Hyperfine-induced decay ³P₀ → ¹S₀ in a two-electron ion

Goal

An ion has two valence electrons, a ¹S₀ ground level and an excited configuration with one s and one p electron. Its nucleus has spin I ≥ 1/2 and magnetic moment μ_I. We derive the one-photon decay rate of ³P₀, first for a general magnetic dipole hyperfine coupling, then in closed form for a model ion. At each pause, cover the lines below it and write down your own prediction.

Premises and conventions

P1. Without hyperfine coupling, electronic levels have definite J and parity. The ground level is |g⟩ with J = 0, and the ³P₀ level is |0⟩ with energy E₀. The J = 1 levels that we keep are ³P₁ and ¹P₁, labelled q, with energies E_q. Hyperfine mixing of the ground level is left out of the model.

P2. The hyperfine coupling is H = Σ_k T_k I_k, with k = x, y, z. Here I_k are the nuclear spin components in units of ħ, and T = −(μ_I/I) B, where B is the magnetic field operator of the electrons at the nucleus. The moment μ_I is the z component in the nuclear state M = I.

P3. Emission is electric dipole (E1) emission. With D the dipole operator and ω the angular frequency, the rate is

A = K Σ |⟨final|D_k|initial⟩|², K = ω³/(3π ε₀ ħ c³), (1)

summed over k and over the final substates. In atomic units K = 4α³ω³/3.

P4. The hyperfine coupling is treated to first order. Its matrix elements are assumed small compared with the energy gaps. Radiative widths are at first neglected beside these gaps; Step 5 restores that of ³P₁.

Step 1. Why the nucleus is needed

Pause and predict: can ³P₀ emit one photon if I = 0?

No. With I = 0, the electronic J is the total angular momentum of the ion. A single photon carries at least one unit of angular momentum, so it can't connect J = 0 to J = 0.

With I ≥ 1/2, the conserved quantity is F, the sum of J and I. Both |0⟩ and |g⟩ have F = I, and a transition from F = I to F = I by a photon with one unit of angular momentum is allowed. What is missing is an electronic amplitude with J = 1.

The coupling H supplies it. Each T_k is a component of an electronic vector, and a vector acting on a J = 0 state gives states with J = 1. An electric quadrupole coupling would act as an electronic tensor of rank 2. It would turn J = 0 into J = 2, which has no E1 amplitude to |g⟩, so it adds nothing to this amplitude in first order.

Step 2. The coupled state and the mixing coefficient

For each level q, use three Cartesian states |q,k⟩ that transform as the components of a vector. Rotational invariance then gives

⟨q,j|T_k|0⟩ = b_q δ_jk, ⟨g|D_j|q,k⟩ = d_q δ_jk, (2)

since a two-index array that no rotation changes is a multiple of δ_jk. Let |M⟩ be a nuclear spin state. The part of H|0⟩|M⟩ that lies in level q is

b_q Σ_k |q,k⟩ I_k|M⟩.

Pause and predict: what is the norm of the sum, and what are its values of F and M_F?

The states |q,k⟩ are orthonormal, so the squared norm is Σ_k ⟨M|I_k I_k|M⟩ = I(I+1). The sum contracts two vectors and is therefore unchanged in form by a joint rotation of electrons and nucleus. It has the same rotational labels as |M⟩, namely F = I and M_F = M. The normalised coupled state is

|q;M⟩ = [I(I+1)]^(−1/2) Σ_k |q,k⟩ I_k|M⟩, (3)

and the coupling matrix element is

W_q = ⟨q;M|H|0,M⟩ = b_q √(I(I+1)). (4)

First-order perturbation theory gives the mixed state

|ψ,M⟩ = |0⟩|M⟩ + Σ_q c_q |q;M⟩, c_q = W_q/(E₀ − E_q). (5)

Now use P2. The element b_q is proportional to μ_I/I, so |W_q|² is proportional to (μ_I/I)² I(I+1), which is

|W_q|² ∝ μ_I² (I+1)/I. (6)

Step 3. The decay rate

The unmixed part of |ψ,M⟩ has no E1 amplitude to |g⟩. From (2) and (3), the mixed part gives

⟨g,M′|D_k|ψ,M⟩ = (Σ_q c_q d_q) ⟨M′|I_k|M⟩/√(I(I+1)). (7)

Pause and predict: should you add rates or amplitudes for the two levels q?

Add amplitudes. Both paths start from the same state and end in the same state, and the nuclear factor in (7) is common to them. Square (7) and sum over M′ and k. Completeness of the nuclear states gives Σ |⟨M′|I_k|M⟩|² = I(I+1), which cancels the denominator. Hence

A = K |Σ_q c_q d_q|². (8)

This rate is the same for every M.

To put (8) in terms of reduced matrix elements, choose the convention in which |⟨g‖D‖q⟩|² is the sum of |⟨g|D_j|q,k⟩|² over all j and k. By (2) this sum is 3|d_q|². With the same phase convention for each q, ⟨g‖D‖q⟩ = √3 d_q. In atomic units,

A = (4α³ω³/9) |Σ_q c_q ⟨¹S₀‖D‖q⟩|². (9)

The factor 9 has two sources: a 3 from the E1 rate and a 3 from the definition of the reduced element. For two isotopes with the same electronic quantities and the same ω, (6) and (9) make the rates scale as μ_I²(I+1)/I.

Step 4. A model in which the sum can be done

We now specify the electrons. The model has these premises:

• One s electron with spin s₁ and one p electron with spin s₂ and orbital momentum l, all in units of ħ, with the same orbitals for singlet and triplet.
• A singlet–triplet separation X > 0 before spin–orbit coupling, with ¹P above ³P.
• Spin–orbit coupling ζ l·s₂ with ζ > 0.
• Hyperfine coupling of the s electron alone, H = κ s₁·I, with κ an energy proportional to μ_I/I.

Let |s⟩ be the spin singlet. Define the triplet spin states |t_k⟩ = (s₁ − s₂)_k|s⟩, and let |p_k⟩ be the Cartesian p orbitals. Then

³P₀: |0⟩ = (1/√3) Σ_k |p_k⟩|t_k⟩
³P₁: |T,k⟩ = (i/√2) Σ_jm ε_kjm |p_j⟩|t_m⟩
¹P₁: |S,k⟩ = |p_k⟩|s⟩

where T and S name the unmixed triplet and singlet with J = 1.

Write s₁ = ½(s₁ + s₂) + ½(s₁ − s₂). The total spin rotates the triplet, (s₁ + s₂)_k|t_j⟩ = i Σ_m ε_kjm|t_m⟩. The difference takes the triplet to the singlet, (s₁ − s₂)_k|t_j⟩ = δ_jk|s⟩. Therefore

s₁_k|0⟩ = (1/√6)|T,k⟩ + (1/(2√3))|S,k⟩. (10)

The squared norm is 1/6 + 1/12 = 1/4, which is the value of s₁_k² for spin 1/2. With (4), the two couplings are

W_T = κ√(I(I+1)/6), W_S = κ√(I(I+1)/12), W_T = √2 W_S. (11)

Next comes spin–orbit coupling. Within the triplet, l·s₂ acts as ½ L·S, which equals −1 for J = 0 and −1/2 for J = 1. For the singlet its diagonal element is 0. For the coupling between them, use s₂_k|s⟩ = −½|t_k⟩ and l_k|p_j⟩ = i Σ_m ε_kjm|p_m⟩. This gives

l·s₂|S,k⟩ = −(1/√2)|T,k⟩. (12)

Thus E₀ = −ζ if the unsplit triplet is the energy zero. Relative to E₀, the J = 1 energy matrix in the order T, S is

G = [ ζ/2, −ζ/√2 ; −ζ/√2, X + ζ ]. (13)

The ground level is a spin singlet and D doesn't act on spin. Hence d_T = 0 and d_S = d.

Pause and predict: must you find the eigenvectors of G before you can sum over q?

No. The levels q are the eigenvectors of G with eigenvalues E_q − E₀, so the spectral form of the inverse matrix gives

Σ_q c_q d_q = −(0, d) G⁻¹ (W_T, W_S)ᵀ. (14)

The determinant is ζ(X + ζ)/2 − ζ²/2 = ζX/2. The second row of G⁻¹ is (2/(ζX)) (ζ/√2, ζ/2), or (√2/X, 1/X). Insert W_T = √2 W_S:

Σ_q c_q d_q = −d (2W_S + W_S)/X = −3 d W_S/X. (15)

The spin–orbit constant ζ has cancelled. Squaring and using 9W_S² = (3/4) κ² I(I+1), we obtain

A = (3/4) K κ² I(I+1) d²/X², (16)

or, in atomic units,

A = α³ω³ κ² I(I+1) d²/X². (17)

Pause and predict: ζ opens the E1 path of ³P₁. Why does it drop out?

Separate the paths with

|³P₁⟩ = cos θ |T⟩ + sin θ |S⟩, |¹P₁⟩ = cos θ |S⟩ − sin θ |T⟩,
tan 2θ = √2 ζ/(X + ζ/2). (18)

For ζ much smaller than X, θ tends to ζ/(√2 X), and the gap Δ from ³P₀ to ³P₁ tends to ζ/2. The ³P₁ path then gives

−(W_T/Δ) θ d → −2 d W_S/X.

A larger ζ strengthens the singlet part of ³P₁, but it also widens the gap in the denominator. The two effects cancel in this limit. By (15), the ¹P₁ path supplies the remaining −d W_S/X. The paths have equal signs, and leaving out ¹P₁ would reduce the amplitude to 2/3 and the rate to 4/9 of its value.

Step 5. When the width of ³P₁ matters

So far the denominators have been real. To include the width, isolate ³P₀ and ³P₁ and leave out the ¹P₁ path. Let Δ > 0 be the gap, W > 0 the coupling after a choice of phase, and Γ the decay rate of ³P₁. Assume that Γ can be treated as constant over the gap and evaluated at ω. In this Wigner–Weisskopf description, the amplitudes evolve under

[ 0, W ; W, z ], z = Δ − iħΓ/2. (19)

Its eigenvalues λ obey λ(λ − z) = W². The root that tends to zero with W is

λ = (z/2) [1 − √(1 + 4W²/z²)], (20)

with the principal square root. An amplitude exp(−iλt/ħ) has a squared modulus that decays at the rate −2 Im λ/ħ.

Pause and predict: if ħΓ is comparable to Δ, must you abandon perturbation theory in W?

No. The test for an expansion in W is W ≪ |z|. When it holds, λ ≈ −W²/z, and

A₁ = −2 Im λ/ħ = W²Γ/(Δ² + ħ²Γ²/4). (21)

There are therefore two separate conditions:

• If ħΓ is comparable to Δ but W ≪ |z|, the first-order treatment survives with a complex denominator.
• If W is comparable to |z|, the full 2×2 complex matrix must be diagonalised. Both roots then enter the time evolution.

For ħΓ = 2Δ, for instance, (21) gives half the rate that the real denominator would give. For ħΓ ≪ Δ it becomes (W/Δ)²Γ. This is the ³P₁ term of (8) taken alone, because Γ = K|d_q|² for that level.

Step 6. Numerical illustration: the 267 nm line of singly charged Al-27

The data given are a wavelength of 267 nm, taken as the vacuum wavelength, and a ³P₀ lifetime τ of 21 s. We ask what dipole amplitude this lifetime requires.

The first answer uses the general result alone. Assign the whole decay to the hyperfine-induced path, so that A = 1/τ. Equation (8) then gives

|Σ_q c_q d_q| = 1/√(Kτ) = 2.12 × 10⁻⁵ e a₀,

and the reduced amplitude in (9) is √3 times larger, 3.66 × 10⁻⁵ e a₀. Here e is the elementary charge and a₀ the Bohr radius.

For the second answer, describe the ion by the model of Step 4 with these assumed parameters:

• nuclear spin I = 2.5
• hyperfine constant κ = 0.016 meV
• singlet–triplet separation X = 2.8 eV
• spin–orbit constant ζ = 15 meV

Pause and predict: which of these four parameters will not affect the inferred d?

It is ζ, by (16). Solving that equation for d with A = 1/τ gives

d = 2X/[κ√(3I(I+1)Kτ)] = 1.44 e a₀.

This is the dipole element that the model needs to reproduce the given lifetime.

The constant ζ does determine the individual mixings. The matrix G gives a gap Δ of 7.46 meV between ³P₀ and ³P₁. The mixing ratio is W/Δ = 0.00260, where W includes both parts of (18). The ³P₁ path carries a fraction 0.670 of the amplitude, and the ¹P₁ path carries 0.330.

The amplitudes of the ³P₁ and ¹P₁ paths are compared with their sum as ζ varies, all in units of −3dW_S/X and with X held at 2.8 eV. The shares stay near 2/3 and 1/3 while ζ is much smaller than X, and the ³P₁ path takes over almost the whole amplitude once ζ exceeds X. The sum stays constant throughout.

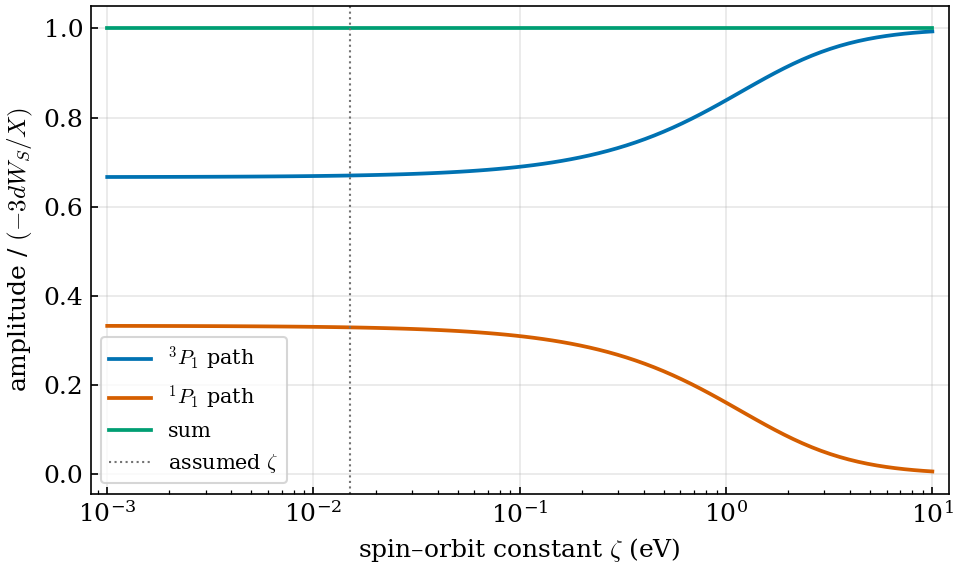

Evaluated at ω, the model's ³P₁ decay rate is Γ = 3170 s⁻¹, so ħΓ/Δ = 2.80 × 10⁻¹⁰. Both W/Δ and ħΓ/Δ are below one hundredth. The real first-order denominators therefore serve for these parameters.

As a last check, treat the coupling between ³P₀ and the two J = 1 states beyond first order. Diagonalise the Hermitian 3×3 matrix built from G, W_T and W_S, leaving out hyperfine elements among the J = 1 states. The normalised ³P₀-like eigenvector, with the same d and ω, gives a lifetime of 21.00 s, in agreement with the given 21 s at the printed precision of the input.